# Border-trap loss and capacitance dispersion in a GeO₂/n-Ge gate stack

## Question

A model gate stack of the GeO₂-on-n-Ge kind is held in accumulation at 300 K. Its oxide has thickness $t$ = 5 nm. Electrons tunnel between the Ge and traps inside the oxide, and the small-signal admittance is recorded at $\nu=\omega/2\pi$ = 10 kHz.

(a) Show that weak traps, spread smoothly over many decades of time constant, obey

$$\frac{G}{\omega}=-\frac{\pi}{2}\,\frac{dC}{d\ln\omega}$$

at leading order.

(b) One item at a time is changed, the others staying as they were. Predict the sign and size of the effect on the loss $G/\omega$ and on the ratio of loss to dispersion, first by reasoning and then by calculation:

1. the trap density is halved;
2. the tunnelling attenuation length rises from an assumed 0.1 nm to an assumed 0.12 nm;
3. the frequency rises to 100 kHz;
4. the oxide thickness rises to 10 nm;
5. the trap density, uniform at first, decays with depth;
6. the traps are gathered in a single plane.

## Conventions and model

Time dependence is $e^{+i\omega t}$. The admittance per area is $Y=G+i\omega C$, so that $Y/(i\omega)=C-iG/\omega$. Depth $x$ runs from the Ge surface, $x=0$, to the gate, $x=t$. The elementary charge is $q>0$. Leakage, series resistance, interface states and exchange with the gate are set to zero.

The Ge surface has a fixed small-signal capacitance $C_s=\varepsilon_{\rm Ge}/z$, where $\varepsilon_{\rm Ge}$ is the permittivity of Ge and $z$ is an effective charge depth. In the electrostatics it acts like an extra oxide thickness

$$d=\frac{\varepsilon}{C_s}=z\,\frac{\varepsilon}{\varepsilon_{\rm Ge}},$$

where $\varepsilon$ is the oxide permittivity. Without traps the capacitance is $C_0=\varepsilon/(t+d)$.

| Quantity | Value | Origin |
|---|---|---|
| relative permittivity of Ge | 16.2 | compiled value, Ioffe Institute, 300 K |
| relative permittivity of the oxide | 6 | assumed |
| effective charge depth $z$ | 2 nm | assumed |
| trap density $N$ | 10¹⁸ cm⁻³ eV⁻¹ | assumed |
| attenuation length $\lambda$, before and after change 2 | 0.1 nm, 0.12 nm | assumed |
| capture time at the surface $\tau_0$ | 10⁻¹⁰ s | assumed |
| depth of the trap layer $x_m$ | 3 nm | assumed |

These give $d$ = 0.741 nm. All results below belong to this model.

## Solution to (a)

**Response of the traps at one depth.** A trap captures an electron at the rate $r=1/\tau(x)$ when empty, with $\tau(x)=\tau_0e^{x/\lambda}$. Let $p$ be its equilibrium occupancy. Detailed balance fixes the emission rate as $r(1-p)/p$. The occupancy therefore relaxes at the sum of the two rates, $r/p$, and the relaxation time is $p\,\tau(x)$.

A local potential $v_x$, measured from the Fermi level of the Ge, shifts the equilibrium occupancy by $p(1-p)\,qv_x/k_BT$. Take $N$ and $r$ as constant over the range of energy in which $p(1-p)$ contributes. Since $p(1-p)\,dE/k_BT=-dp$, the sum over trap energies becomes an integral over $p$:

$$\psi(y)=\int_0^1\frac{dp}{1+iyp}=\frac{\arctan y}{y}-i\,\frac{\ln(1+y^2)}{2y},\qquad y=\omega\tau(x).$$

A layer $dx$ is thus an admittance $i\omega q^2N\psi\,dx$ from depth $x$ to the Ge.

**Weight of a depth.** The capacitances $\varepsilon/(t-x)$ above the layer and $\varepsilon/(x+d)$ below it form a voltage divider. For a small admittance $\delta y$ at the dividing point, the terminal admittance changes by

$$\delta Y=w(x)^2\,\delta y,\qquad w(x)=\frac{x+d}{t+d}.$$

One factor $w$ is the share of the gate voltage that drives the trap. The other is the share of the trap current that the gate sees. To first order in $N$,

$$C-\frac{iG}{\omega}=C_0+q^2\int_0^{x_m}N(x)\,w(x)^2\,\psi(\omega\tau(x))\,dx .$$

**Meaning of weak.** With the gate potential fixed, a sheet charge $\sigma$ inside the oxide shifts the potential by at most $\sigma(t+d)/4\varepsilon$. Since $|\psi|\le1$, the traps shift the potential by at most the fraction

$$\frac{q^2Nx_m(t+d)}{4\varepsilon}$$

of the largest potential in the trap layer. Here this bound is 0.0130, and for the thicker oxide of change 4 it is 0.0243.

**Loss and slope.** Put $s=\ln\omega\tau(x)$, so that $dx=\lambda\,ds$ and $y=e^s$. Differentiation with respect to $\ln\omega$ gives

$$-\frac{dC}{d\ln\omega}=q^2\lambda\int N w^2k_C(s)\,ds,\qquad k_C=\frac{\arctan y}{y}-\frac{1}{1+y^2},$$

$$\frac{G}{\omega}=q^2\lambda\int N w^2k_G(s)\,ds,\qquad k_G=\frac{\ln(1+y^2)}{2y}.$$

Both kernels are peaks in $s$. Over the whole axis their properties are:

| Kernel | Area | Mean of $s$ | Variance of $s$ |
|---|---|---|---|
| $k_C$ | $1$ | $1$ | $1+\pi^2/12$ |
| $k_G$ | $\pi/2$ | $1$ | $1+\pi^2/4$ |

The common mean selects the depth

$$x_*=\lambda\left[1-\ln(\omega\tau_0)\right].$$

Let $Nw^2$ vary slowly over the width of the kernels, and let $x_*$ lie many attenuation lengths from both ends of the trap layer. Then $Nw^2$ can be taken out of both integrals at $x_*$:

$$-\frac{dC}{d\ln\omega}\simeq q^2\lambda N(x_*)w(x_*)^2,\qquad \frac{G}{\omega}\simeq\frac{\pi}{2}\,q^2\lambda N(x_*)w(x_*)^2 .$$

Division proves the relation. The density, the attenuation length and the depth weight cancel.

**Quarter-cycle reading.** The response contains the frequency only as $i\omega$, and $\ln(i\omega)=\ln\omega+i\pi/2$. Write $F(\ln\omega)$ for the response with $i\omega$ replaced by the real number $\omega$. A Taylor expansion cut after the linear term gives $C-iG/\omega\simeq F+i(\pi/2)F'$. The real part has slope $F'$, and the imaginary part then gives $G/\omega=-(\pi/2)\,dC/d\ln\omega$. The factor $\pi/2$ is the phase of a quarter cycle.

**First correction.** The two means agree, so a linear variation of $h=Nw^2$ leaves the ratio unchanged. The difference of the variances gives the next term:

$$\frac{G/\omega}{-dC/d\ln\omega}\simeq\frac{\pi}{2}\left[1+\frac{\pi^2}{12}\,\frac{\lambda^2h''(x_*)}{h(x_*)}\right].$$

For uniform $N$ the bracket is $1+\pi^2\lambda^2/6X^2$, where $X=x_*+d$.

## The starting state

The time constants of the trap layer span 13.0 decades. The selected depth is $x_*$ = 1.30 nm, and $X$ = 2.04 nm. Integration over the trap layer gives

- dispersion: $-(1/C_0)\,dC/d\ln\omega$ = 2.19 × 10⁻⁴;
- loss: $G/(\omega C_0)$ = 3.46 × 10⁻⁴;
- ratio of loss to dispersion: 1.5770, against $\pi/2$ = 1.5708.

The relation can also be used with two capacitance readings. Let $\Delta C$ be the fall of $C$ over one decade centred, on a logarithmic scale, at the frequency of the loss. Then $G/\omega\simeq\pi\,\Delta C/(2\ln10)$, with the numerical factor 0.682. In the model $\Delta C/C_0$ = 5.05 × 10⁻⁴, which predicts a loss of 3.45 × 10⁻⁴ in units of $C_0$.

## Solution to (b)

The leading-order loss for uniform density is

$$\frac{G}{\omega}\simeq\frac{\pi}{2}\,q^2\,\frac{N\lambda X^2}{(t+d)^2},\qquad X=\lambda\left[1-\ln(\omega\tau_0)\right]+d .$$

Changes 1 to 5 keep the spread of time constants smooth. The relation therefore predicts that loss and dispersion change by the same factor, and that their ratio stays near $\pi/2$.

### 1. Half the trap density

**Reasoning.** Every trap contributes independently at first order. Loss and dispersion must fall together, and their ratio cannot move.

**Calculation.** The density becomes 5 × 10¹⁷ cm⁻³ eV⁻¹. Both quantities are multiplied by 0.500, and the ratio remains 1.5770.

### 2. Longer attenuation length

**Reasoning.** Two effects raise the loss. More depth, and so more traps, falls within one unit of $\ln\tau$. The selected depth also moves away from the Ge, where the weight $w^2$ is larger. With $\rho$ the factor by which $\lambda$ grows, the first effect gives $\rho$. The second gives less than $\rho^2$, because $d$ does not grow. The loss must rise by a factor between $\rho$ = 1.20 and $\rho^3$ = 1.73.

**Calculation.** The selected depth becomes 1.56 nm. The leading-order factor is $\rho(X'/X)^2$ = 1.53, where $X'$ is the new value of $X$. The full integral gives 1.53 for the loss and 1.53 for the dispersion.

### 3. Higher frequency

**Reasoning.** A faster signal selects shorter time constants. The selected depth moves towards the Ge by $\lambda\ln(\omega'/\omega)$, where $\omega'$ is the new angular frequency, and the weight falls. Hence $G/\omega$ and the dispersion both fall.

**Calculation.** The shift is 0.230 nm. The leading-order factor is

$$\left[1-\frac{\lambda\ln(\omega'/\omega)}{X}\right]^2,$$

which equals 0.787. The full integral gives 0.789 for $G/\omega$ and 0.788 for the dispersion. The conductance $G$ itself rises, by the factor 7.89, because $\omega$ grows more than $G/\omega$ falls.

### 4. Thicker oxide

**Reasoning.** The selected depth does not depend on $t$, so the same traps respond. They receive a smaller share of the gate voltage, and the gate sees a smaller share of their current. The loss per area falls as $(t+d)^{-2}$. Since $C_0$ falls as $(t+d)^{-1}$, the normalized loss $G/(\omega C_0)$ falls with one power.

**Calculation.** Loss and dispersion are both multiplied by 0.286, and the normalized loss by 0.534. The ratio of loss to dispersion keeps its starting value, because the common factor $(t+d)^{-2}$ cancels.

### 5. Density that decays with depth

**Reasoning.** Let the density become $Ne^{-x/\ell}$ with an assumed decay length $\ell$ = 1 nm, its value at the Ge surface being unchanged. Fewer traps remain at $x_*$, so loss and dispersion both fall, by about $e^{-x_*/\ell}$. The ratio can move only through the curvature of $h$:

$$\frac{h''}{h}=\frac{1}{\ell^2}-\frac{4}{\ell X}+\frac{2}{X^2}.$$

With the present values $\lambda^2h''/h$ = −0.00481. The sign is negative, so the ratio should lie slightly below $\pi/2$, whereas it lay slightly above for uniform density.

**Calculation.** The leading-order factor is 0.273. The full integral gives 0.269 for the loss and 0.271 for the dispersion. The ratio is 1.5645; the formula with the curvature term gives 1.5646.

### 6. All traps in one plane

**Reasoning.** This change removes the smooth spread in depth, a premise of the relation. Let the plane lie at the former $x_*$, where $\omega\tau=e$, and let its trap density be small enough for the first-order treatment. The measurement then compares the heights of the two kernels at $s=1$, where before it compared their areas. The loss kernel has the larger variance, which suggests a smaller height for a given area. The ratio should therefore fall below $\pi/2$.

**Calculation.** The areal density and $w^2$ cancel:

$$\frac{G/\omega}{-dC/d\ln\omega}=\frac{k_G(1)}{k_C(1)}.$$

This equals 1.189. Anyone who inferred the loss from the dispersion with the factor $\pi/2$ would overestimate it by the factor 1.32.

## Summary of the predictions

The factors refer to the starting state.

| Change | Loss, leading order | Loss, full integral | Dispersion, full integral | Loss / dispersion |
|---|---|---|---|---|
| none | 1 | 1 | 1 | 1.5770 |
| 1. half the density | 0.500 | 0.500 | 0.500 | 1.5770 |
| 2. longer $\lambda$ | 1.53 | 1.53 | 1.53 | 1.5777 |
| 3. higher frequency | 0.787 | 0.789 | 0.788 | 1.5787 |
| 4. thicker oxide | 0.286 | 0.286 | 0.286 | 1.5770 |
| 5. decaying density | 0.273 | 0.269 | 0.271 | 1.5645 |
| 6. single plane | – | – | – | 1.1892 |

In the first five changes the ratio stays within one percent of $\pi/2$, while the loss itself changes by the factors listed. A measured ratio near $\pi/2$ therefore does not determine the trap density, the attenuation length or the depth profile. In the sixth change the ratio departs from $\pi/2$ because the time constants are no longer spread smoothly over many decades.

Traps of uniform density are compared here with traps in a single plane, through the ratio of loss to dispersion as the frequency varies. The uniform case follows the formula with the first correction, the plane stays at a depth of 1.30 nm, and both keep $\lambda$ = 0.1 nm and the other starting values. The uniform ratio stays close to $\pi/2$ throughout, whereas that of the plane lies below $\pi/2$ at the starting frequency and rises above it towards both lower and higher frequencies.

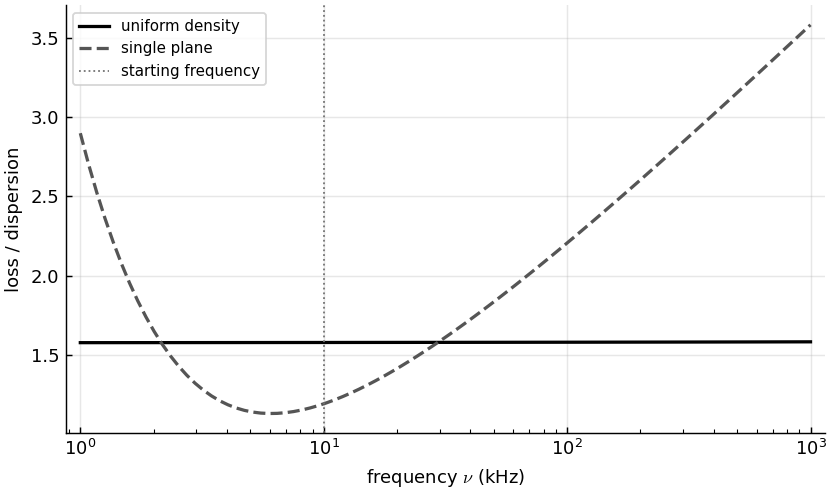

